# Which height-difference formula should I use at a given time and distance?

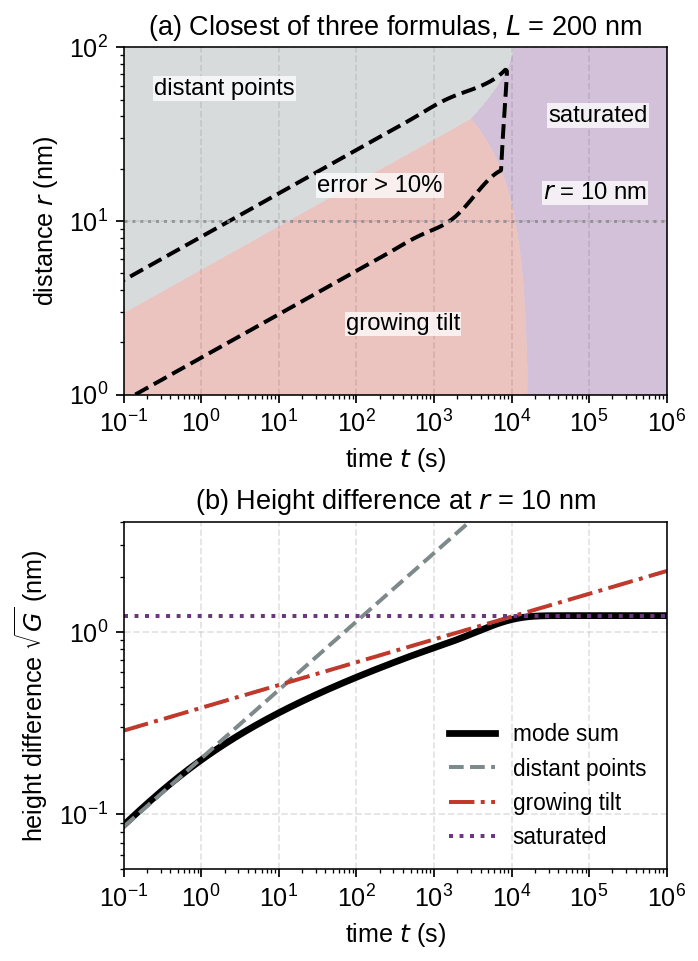

Use (a) to choose a formula and (b) to see what the choice costs. The model is a film growing on a 200 nm line, roughened by random deposition (strength $D=0.1$ nm³/s) and smoothed by surface diffusion (coefficient $K=100$ nm⁴/s). $\sqrt G$ is the rms height difference between two points a distance $r$ apart.

Find your time and distance in (a). For another $K$ on the same line, look up $t\times K/(100\ \mathrm{nm^4/s})$ instead of $t$. The colour names the closest formula:

- **Grey, distant points:** the two heights vary almost independently, so $r$ drops out.
- **Red, growing tilt:** both points sit on the same slope, so $\sqrt G\propto r$, and the slope steepens with time.
- **Purple, saturated:** even the longest waves have settled, so time drops out.

Then check the black dashed outline. Inside it, even the closest formula is more than 10% off, and you need the full mode sum.

Take $r=10$ nm and follow the dotted line in (a). The stretch inside the outline is your mode-sum window. It covers nearly three decades, and you can predict that from a single vertical cut. At $t=1$ s, the outline runs from about 1.6 to 8 nm, a factor of 5. Smoothing spreads sideways as $t^{1/4}$, so a factor of 5 in distance becomes $5^4\approx600$ in time. Where the outline's edges run straight, then, changing $r$ gets you out far sooner than waiting. Near its closed right end, a short wait can be enough.

Now compare the two handovers in (b). Where the grey and red lines cross, both are about 40% above the black curve. Where red meets purple, black runs close beneath the crossing, so either formula will do. A change of colour in (a) therefore tells you only that two formulas tie, and the outline tells you whether the tie is any good.

One limit: this is a linear model in one dimension. Its late-time heights shouldn't be used for a real surface with these parameters, where the neglected nonlinear terms matter.